# Where does the relativistic factor $H_r$ in Landé's doublet formula come from?

## Question

Landé's formula gives the fine-structure interval of a valence electron with orbital quantum number $l\ge 1$ as

$$\Delta E_L=\mathrm{Ry}\,\frac{\alpha^2Z_i^2Z_a^2}{\nu^3\,l(l+1)}.$$

Here Ry is the Rydberg energy, $\alpha$ the fine-structure constant, $Z_i$ the charge the electron sees near the nucleus, $Z_a$ the charge it sees outside the core, and $\nu$ its effective principal quantum number.

I want to apply this to a caesium 6p doublet, for which I take an interval of 554 cm⁻¹ as given. With $Z$ = 55 I get $Z\alpha$ = 0.401, so I would like to keep the higher powers of $Z_i\alpha$ in a correction factor $H_r$. How do I derive that factor? Why does it not contain the principal quantum number? And how much does it change the $Z_i$ that I extract from the interval?

## Answer

The two levels of the doublet acquire different phases near the nucleus. The phase difference divided by $\pi$ is the difference of their quantum defects, and $H_r$ is the ratio of this difference to its lowest-order value. The seven problems below derive this and then put in the numbers.

I use atomic units, so that $c=1/\alpha$ and $\mathrm{Ry}=1/2$. The energy $\varepsilon$ excludes the rest energy, and $a=Z_i\alpha$. The premises are:

1. One electron with $l\ge1$ moves in a fixed central potential $V(r)$, the same for $j=l-\frac12$ and $j=l+\frac12$. The nucleus is an infinitely heavy point charge.
2. $V=-Z_i/r$ for $r\le r_0$, with $0<a<1$. Outside the core $V=-Z_a/r$, and the outer turning point $r_t$ lies in that region.
3. Inside $r_0$ the energy is dropped against the potential, $|\varepsilon|\ll Z_i/r_0$. The radius $r_0$ is large enough that $\sqrt{8Z_ir_0}\gg(l+1)^2$.
4. Between $r_0$ and $r_t$ the motion is classically allowed, nonrelativistic and semiclassical.
5. The phase contributed by the core between these regions does not change with energy across the doublet.

### Problem 1. The Dirac equation at zero energy

Write the large and small radial functions as $P/r$ and $\alpha F/r$. The radial Dirac equations are then

$$\frac{dP}{dr}+\frac{\kappa}{r}P=\left[2+\alpha^2(\varepsilon-V)\right]F,\qquad \frac{dF}{dr}-\frac{\kappa}{r}F=-(\varepsilon-V)P,$$

with $\kappa=l$ for $j=l-\frac12$ and $\kappa=-(l+1)$ for $j=l+\frac12$. Find the solution regular at the origin for $\varepsilon=0$ and $V=-Z_i/r$.

**Solution.** Multiply both equations by $r$ and put $D=r\,d/dr$:

$$(D+\kappa)P=\left(2r+\frac{a^2}{Z_i}\right)F,\qquad (D-\kappa)F=-Z_iP. \tag{1}$$

Apply $D+\kappa$ to the second equation and use the first. This eliminates $P$:

$$D^2F+\left(2Z_ir-\gamma_\kappa^2\right)F=0,\qquad \gamma_\kappa=\sqrt{\kappa^2-a^2}.$$

With $s=\sqrt{8Z_ir}$ we have $D=\frac{s}{2}\frac{d}{ds}$ and $2Z_ir=s^2/4$, so

$$\left(s\frac{d}{ds}\right)^2F+\left(s^2-4\gamma_\kappa^2\right)F=0.$$

This is Bessel's equation of order $2\gamma_\kappa$. Its solutions behave as $r^{\pm\gamma_\kappa}$ at the origin, and the regular one is $F=J_{2\gamma_\kappa}(s)$. The second of equations (1), with the recurrence $s\,dJ_q/ds=qJ_q-sJ_{q+1}$, gives

$$Z_iP=(\kappa-\gamma_\kappa)\,J_{2\gamma_\kappa}(s)+\frac{s}{2}\,J_{2\gamma_\kappa+1}(s). \tag{2}$$

I denote the exponents for $j=l-\frac12$ and $j=l+\frac12$ by

$$\gamma=\sqrt{l^2-a^2},\qquad \gamma'=\sqrt{(l+1)^2-a^2},$$

respectively.

### Problem 2. The phases of the two waves

Find the phase of $P$ at large $s$, including the term in $1/s$. By how much do the phases of the two doublet members differ?

**Solution.** Hankel's expansion can be written

$$J_q(s)=\sqrt{\frac{2}{\pi s}}\left[\cos\left(s-\frac{q\pi}{2}-\frac{\pi}{4}+\frac{4q^2-1}{8s}\right)+O(s^{-2})\right].$$

Put $\omega=s-\pi\gamma_\kappa-\pi/4$. The second term of (2) becomes

$$\sqrt{\frac{s}{2\pi}}\,\sin\left(\omega+\frac{16\gamma_\kappa^2+16\gamma_\kappa+3}{8s}\right).$$

The first term is smaller by one power of $s$ and proportional to $\cos\omega$, so it adds $2(\kappa-\gamma_\kappa)/s$ to this phase. Together they give

$$Z_iP=\sqrt{\frac{s}{2\pi}}\left[\sin\left(\omega+\frac{b}{s}\right)+O(s^{-2})\right],$$

$$b=2\left(\gamma_\kappa^2+\kappa\right)+\frac38=2l(l+1)-2a^2+\frac38 .$$

The last step uses $\kappa(\kappa+1)=l(l+1)$, which holds for both values of $\kappa$. The $1/s$ term is therefore common to the two waves.

Since $|\kappa|-l$ is 0 or 1, adding $\pi(|\kappa|-l)$ to the phase changes at most the overall sign of $P$. Hence

$$P\propto\sqrt{s}\,\sin\left[s-\pi l-\frac{\pi}{4}+\frac{b}{s}+\pi\left(|\kappa|-\gamma_\kappa\right)\right]. \tag{3}$$

This choice of the multiple of $\pi$ pairs the waves correctly. For $\alpha\to0$ at fixed $Z_i$, equation (2) reduces to $\pm\frac{s}{2}J_{2l+1}(s)$ for the two values of $\kappa$. They are then one and the same radial function, and their phases in (3) coincide.

The last term in (3) is the one that depends on $j$. The wave with $j=l-\frac12$ leads the other by $\pi\delta$, where

$$\delta=(l-\gamma)-(l+1-\gamma')=\gamma'-\gamma-1. \tag{4}$$

Because $|\kappa|-\gamma_\kappa=a^2/(|\kappa|+\gamma_\kappa)$ decreases with increasing $|\kappa|$, the difference $\delta$ is positive.

### Problem 3. From phases to quantum defects

Define $\nu_\kappa$ and the quantum defect $\mu_\kappa$ by $\varepsilon=-Z_a^2/(2\nu_\kappa^2)$ and $\nu_\kappa=n-\mu_\kappa$, where $n$ is the principal quantum number. Show that the two quantum defects differ by $\delta$.

**Solution.** Beyond $r_0$ use the WKB wave with the Langer momentum

$$p=\sqrt{2(\varepsilon-V)-\frac{(l+\frac12)^2}{r^2}} .$$

In the inner field at large $s$ this tends to $\sqrt{2Z_i/r}=ds/dr$, and $p^{-1/2}\propto\sqrt s$. Equation (3) thus has the WKB form and supplies the starting phase at $r_0$. Write that phase as $\theta_0+\pi(|\kappa|-\gamma_\kappa)$, with $\theta_0$ common to both $j$.

The wave decays beyond $r_t$ if

$$\theta_0+\pi\left(|\kappa|-\gamma_\kappa\right)+\int_{r_0}^{r_t}p\,dr+\frac{\pi}{4}=N\pi$$

with an integer $N$. By the pairing in Problem 2, both members of a doublet have the same $N$.

In a pure Coulomb field $-Z_a/r$, the integral of $p$ between the two turning points is Sommerfeld's result $\pi(\nu_\kappa-l-\frac12)$. For the model potential write

$$\int_{r_0}^{r_t}p\,dr=\pi\left(\nu_\kappa-l-\tfrac12\right)+S .$$

The two integrands agree outside the core, so $S$ is a contribution of the core. By premises 1 and 5 it is the same for both levels. With $n=N+l$ and $\pi\mu_0=\theta_0+S-\pi/4$, the quantisation condition becomes

$$\mu_\kappa=\mu_0+|\kappa|-\gamma_\kappa .$$

The unknown $\mu_0$ cancels in the difference:

$$\mu_{j=l-1/2}-\mu_{j=l+1/2}=\gamma'-\gamma-1=\delta. \tag{5}$$

The level with $j=l-\frac12$ has the larger defect and lies lower.

### Problem 4. The interval and the factor $H_r$

Convert (5) into an energy interval. Recover Landé's formula at lowest order in $a$, and find the factor that corrects it.

**Solution.** Let $\nu$ be the mean of the two effective quantum numbers, which are then $\nu\mp\delta/2$. The interval is

$$\Delta E=\frac{Z_a^2}{2}\left[\frac{1}{(\nu-\delta/2)^2}-\frac{1}{(\nu+\delta/2)^2}\right]=\frac{Z_a^2\,\delta}{\nu^3}\left(1-\frac{\delta^2}{4\nu^2}\right)^{-2}. \tag{6}$$

Take $\delta\ll2\nu$ as a further premise and replace the last factor by 1. With the unit of energy restored,

$$\Delta E=2\,\mathrm{Ry}\,\frac{Z_a^2\,\delta}{\nu^3}. \tag{7}$$

At lowest order $|\kappa|-\gamma_\kappa=a^2/(2|\kappa|)$, so $\delta$ reduces to

$$\delta_L=\frac{a^2}{2}\left(\frac1l-\frac1{l+1}\right)=\frac{a^2}{2l(l+1)} .$$

Inserting $\delta_L$ in (7) gives $\Delta E_L$ as written in the question. Keeping the full $\delta$ multiplies it by $\delta/\delta_L$:

$$\boxed{\;\Delta E=\mathrm{Ry}\,\frac{\alpha^2Z_i^2Z_a^2}{\nu^3\,l(l+1)}\,H_r,\qquad H_r=\frac{2l(l+1)}{(Z_i\alpha)^2}\left(\gamma'-\gamma-1\right)\;} \tag{8}$$

The factor contains neither $n$ nor $Z_a$, because the phase difference arises inside $r_0$, where the charge is $Z_i$ and the energy was dropped.

### Problem 5. The size of $H_r$

Show that $H_r$ exceeds 1 and grows with $Z_i$, and find its leading correction.

**Solution.** For $a<|\kappa|$ the binomial series gives

$$|\kappa|-\gamma_\kappa=\sum_{m=1}^{\infty}\frac{c_m\,a^{2m}}{|\kappa|^{2m-1}},\qquad c_m=\frac{1}{(2m-1)\,4^m}\binom{2m}{m},$$

with $c_1=\frac12$, $c_2=\frac18$ and every $c_m$ positive. Therefore

$$H_r=2l(l+1)\sum_{m=1}^\infty c_m\,a^{2m-2}\left[\frac{1}{l^{2m-1}}-\frac{1}{(l+1)^{2m-1}}\right].$$

The first term equals 1. Every later term is positive and increases with $a$, which proves both claims. The first two terms are

$$H_r=1+\frac{3l^2+3l+1}{4l^2(l+1)^2}\,a^2+O(a^4),$$

or $1+\frac{7}{16}a^2$ for a p electron. The closed form (8) gives these values of $H_r$:

| $Z_i$ | p ($l=1$) | d ($l=2$) | f ($l=3$) |
|---|---|---|---|
| 20 | 1.0094 | 1.0028 | 1.0014 |
| 50 | 1.0629 | 1.0179 | 1.0086 |
| 80 | 1.1854 | 1.0475 | 1.0225 |

### Problem 6. A check without the WKB step

For a bare point nucleus, $Z_i=Z_a=Z$, the Dirac levels are

$$\varepsilon=\frac{1}{\alpha^2}\left[\left(1+\frac{a^2}{N_\kappa^2}\right)^{-1/2}-1\right],\qquad N_\kappa=n-|\kappa|+\gamma_\kappa .$$

Show that their doublet interval tends to (8) for large $n$.

**Solution.** Expanding in $1/N_\kappa^2$ at fixed $a$ gives

$$\varepsilon=-\frac{Z^2}{2N_\kappa^2}+\frac{3Z^2a^2}{8N_\kappa^4}+\dots$$

So $N_\kappa$ approaches $\nu_\kappa$, and the two values of $N_\kappa$ differ by $\gamma'-\gamma-1=\delta$. Take their mean for $\nu$. The first term then reproduces (6), and the second changes the interval by an amount of order $\nu^{-5}$. Hence

$$\frac{\Delta E}{\Delta E_L}=H_r\left[1+O(\nu^{-2})\right].$$

For $Z$ = 55, $l=1$ and $n$ = 50, the Dirac levels give the ratio 1.07739, while (8) gives $H_r$ = 1.07749.

### Problem 7. The 6p doublet

Take a caesium-like model atom that obeys premises 1 to 5, with $Z$ = 55, $Z_a=1$, $l=1$ and the given 6p interval of 554 cm⁻¹. For the mean effective quantum number use the assumed value $\nu$ = 2.35. Find $\delta$, $Z_i$ and $H_r$. Compare with the $Z_i$ obtained without $H_r$, and with the interval obtained by setting $Z_i=Z$.

**Solution.** In wave numbers Ry is 109737.3 cm⁻¹. Equation (7) gives

$\delta=\nu^3\Delta E/(2\,\mathrm{Ry}\,Z_a^2)$ = 0.03276.

With this $\delta$, the factor dropped from (6) exceeds 1 by 9.7 × 10⁻⁵.

Equation (4) can be inverted in closed form. The definitions give $\gamma'^2-\gamma^2=2l+1$, and (4) gives $\gamma'-\gamma=1+\delta$. Dividing the first by the second yields $\gamma'+\gamma=(2l+1)/(1+\delta)$, so

$$\gamma=\frac12\left[\frac{2l+1}{1+\delta}-(1+\delta)\right],\qquad Z_i=\frac{\sqrt{l^2-\gamma^2}}{\alpha}.$$

The numbers are $\gamma$ = 0.9360, $\gamma'$ = 1.9688 and $Z_i\alpha$ = 0.3519. Thus

**$Z_i$ = 48.2 and $H_r$ = 1.058.**

At this $Z_i$ the uncorrected Landé formula gives 523.5 cm⁻¹, and $H_r$ supplies the remaining 30.5 cm⁻¹.

The interval fixes the product $Z_i^2H_r$. Leaving out $H_r$ therefore raises the extracted charge by the factor $\sqrt{H_r}$, to 49.6, which is 2.9 % higher.

Setting $Z_i=Z$ instead gives $\Delta E_L$ = 681 cm⁻¹ and $H_r$ = 1.077, hence $\Delta E$ = 734 cm⁻¹. This exceeds the given interval, so the model requires an inner charge below the nuclear charge.

How far does $H_r$ move the charge that fits the interval? The plot shows the interval against $Z_i$ with and without $H_r$, for $l=1$, $Z_a=1$ and the assumed $\nu$ = 2.35. The corrected curve lies above Landé's and reaches the given 554 cm⁻¹ at $Z_i$ = 48.2, whereas the uncorrected one reaches it only at 49.6.

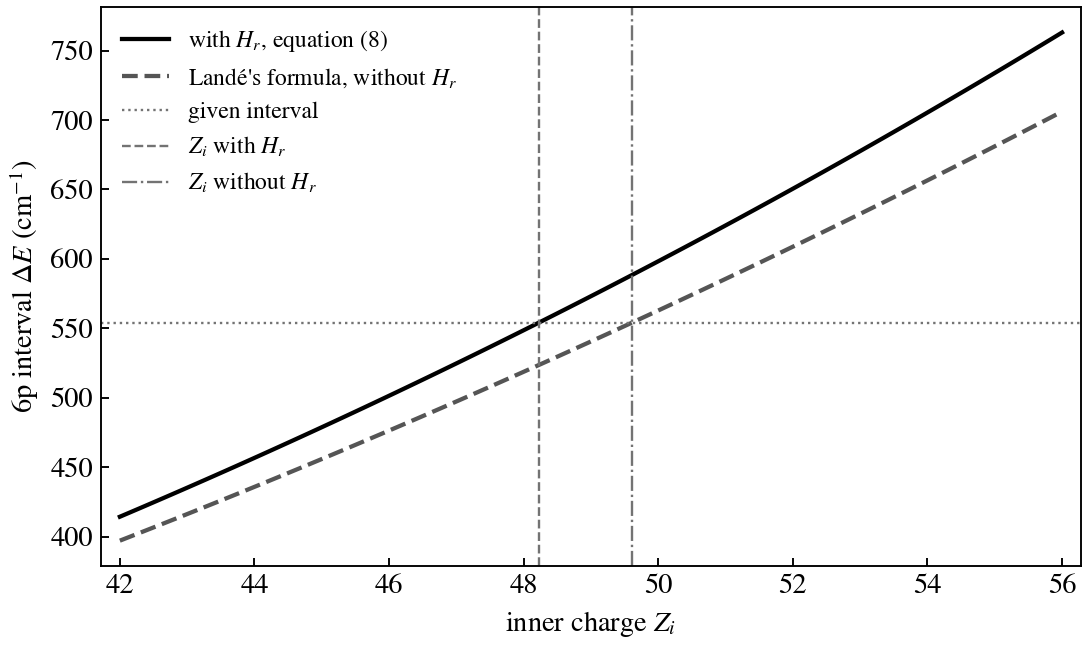

These results belong to the model, since they rest on the assumed $\nu$ through $\delta\propto\nu^3$. With the alternative assumed value $\nu$ = 2.3, the same interval of 554 cm⁻¹ gives $Z_i$ = 46.8 and $H_r$ = 1.055.